Appendix: The unperturbed-field assumption in the reflectance contrast of an ultrathin phase-change film

1. The result and its premises

Light of vacuum wavelength λ falls at normal incidence from air (index 1) on a film of thickness d, which lies on a transparent, semi-infinite substrate of real index s. The film is homogeneous, isotropic and non-magnetic, with permittivity ε = ε₁ + iε₂. Fields vary as exp(−iωt), so ε₂ > 0 means absorption. Switching changes ε and leaves d unchanged. The symbol Δ denotes the crystalline value minus the amorphous value. To first order in d/λ, the reflectance R changes by

ΔR₁ = 8πd(s − 1)Δε₂ / [λ(s + 1)³].  (1)

This is an absolute change of R. The assumption examined here is that the expansion may stop at first order. It amounts to letting the film respond to the field of the bare substrate surface, as if the film did not alter that field.

2. Where the assumption enters

Let k = 2π/λ, x = kd and n² = ε. With the magnetic field scaled by the vacuum impedance to h, Maxwell's equations in the film are

dE/dz = ikh,  dh/dz = ikεE.

At the back face, z = d, the transmitted wave has h = sE. Integrating back to the front face gives, up to a common factor,

E(0) = cos(nx) − i(s/n) sin(nx),
h(0) = s cos(nx) − in sin(nx).

In air the incident and reflected waves give E(0) ∝ 1 + r and h(0) ∝ 1 − r, so r = [E(0) − h(0)]/[E(0) + h(0)]. Dividing numerator and denominator by cos(nx) and writing t = tan(nx)/n yields

r = [1 − s + it(ε − s)] / [1 + s − it(ε + s)].  (2)

The bare surface has r₀ = (1 − s)/(1 + s). Subtracting it from (2) gives, without approximation,

r − r₀ = 2it(ε − s²) / {(1 + s)[1 + s − it(ε + s)]}.  (3)

Two replacements lead from (3) to first order. The first is t → x. Since t = x + εx³/3 + …, it alters r from order x³ onward. The second drops it(ε + s) from the square bracket, and it alters r already at order x². This second step is the assumption. What remains is

r − r₀ ≈ 2ix(ε − s²)/(1 + s)² = (ix/2)(ε − s²)E₀²,

where E₀ = 1 + r₀ = 2/(1 + s) is the surface field without the film, for unit incident amplitude.

Because r₀ is real, the first-order change of |r|² is 2r₀ Re(r − r₀). The real part of ε contributes an imaginary amplitude, in quadrature with r₀, and drops out. The imaginary part gives 4x(s − 1)ε₂/(1 + s)³, and its difference between the two states is (1).

The step requires

p = x|ε + s|/(1 + s) ≪ 1.  (4)

This is a condition on d/λ multiplied by the permittivity, so a small d/λ does not by itself secure it.

3. The first correction

Keeping the dropped term to its lowest order, (3) becomes

r = r₀ + 2ix(ε − s²)/(1 + s)² − 2x²(ε − s²)(ε + s)/(1 + s)³ + O(x³).

The reflectance at order x² has two parts: the squared modulus of the first-order amplitude, and the interference of the second-order amplitude with r₀. Together they are

R₂ = 4x²{|ε − s²|² + (s − 1) Re[(ε − s²)(ε + s)]}/(1 + s)⁴.

Here |ε − s²|² = (ε₁ − s²)² + ε₂², and Re[(ε − s²)(ε + s)] = (ε₁ − s²)(ε₁ + s) − ε₂². The terms without ε₂ share the factor ε₁ − s², which multiplies

(ε₁ − s²) + (s − 1)(ε₁ + s) = s(ε₁ − 1).

The terms in ε₂² add up to (2 − s)ε₂². Hence

R₂ = 4x²[s(ε₁ − 1)(ε₁ − s²) + (2 − s)ε₂²]/(1 + s)⁴.  (5)

For ε = 1 the film is optically air, for ε = s² it is optically substrate, and in both cases (5) vanishes as required.

The correction to the contrast is ΔR₂, the difference of (5) between the two states. Relative to (1) it is

ΔR₂/ΔR₁ = x{sΔ[(ε₁ − 1)(ε₁ − s²)] + (2 − s)Δ(ε₂²)} / [(s² − 1)Δε₂].  (6)

Thus the real part of the permittivity, absent from (1), enters with the first correction. The relative correction grows linearly with thickness.

4. Size for a 3 nm film at 780 nm

The setting is a model of an Sb₂Te₃ film on silicon nitride, with d = 3 nm and λ = 780 nm. All optical constants are assumed: s = 2 for the substrate, ε = 16 + 10i for the amorphous film and ε = 8 + 30i for the crystalline film. The numbers below therefore belong to the model.

Here x = 0.0242, while the parameter p of (4) is 0.255 in the crystalline state. The permittivity makes p larger than x by a factor of 10.5.

The table compares the successive orders with the full expression (2). Entries are reflectances in percent; the last row gives differences in percentage points.

State | Through first order | Second-order term | Through second order | Full expression
Amorphous | 14.69 | 1.04 | 15.73 | 15.50
Crystalline | 21.85 | 0.16 | 22.01 | 21.52
Change Δ | 7.16 | -0.88 | 6.28 | 6.02

The first correction is -0.88 percentage points, or −12.2 % of the first-order contrast. It is negative because the second-order term raises the reflectance of the amorphous state more than that of the crystalline state. At s = 2 the ε₂² term in (5) vanishes, so this difference comes entirely from ε₁, which is larger in the amorphous state of the model.

Formula (1) exceeds the full contrast by 19.0 % of the latter. The second-order term removes more than half of that excess. The remaining difference, full minus second-order contrast, is -0.27 percentage points and collects all terms from x³ onward.

The reflectance contrast ΔR is plotted against the film thickness d, with λ = 780 nm, s = 2, and ε fixed at 16 + 10i for the amorphous and 8 + 30i for the crystalline state. The three curves leave the origin with a common slope, and the first-order line then rises increasingly far above the full expression. The second-order curve follows the full expression more closely but also comes to lie visibly above it as the film thickens.

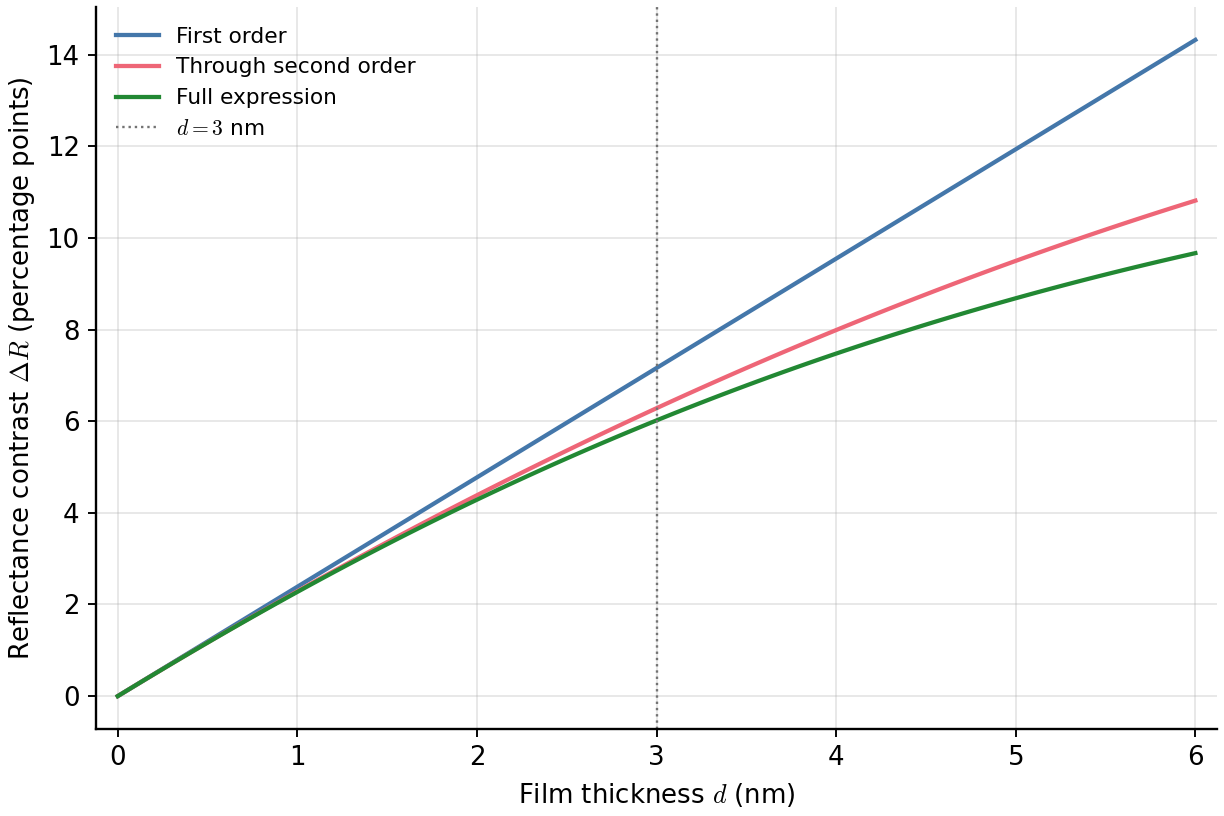

5. Dependence on substrate and thickness

The sign of the correction depends on the substrate. For s < 2 the ε₂² term in (6) is positive in this model, since ε₂ rises on crystallisation, and it opposes the negative ε₁ term. With the same film on a substrate of assumed index 1.5, the relative correction is 14.6 %, so the second-order term now increases the contrast. Between the two substrates it passes through zero at s = 1.66. At that index the contrast departs from (1) first at order x³.

Equation (6) also turns a tolerance into a thickness. On the substrate with s = 2, the magnitude of the second-order term equals 5 % of the first-order contrast at

d = 1.23 nm.

For this model, that thickness marks where the first correction reaches the chosen tolerance; at 3 nm the correction lies above it.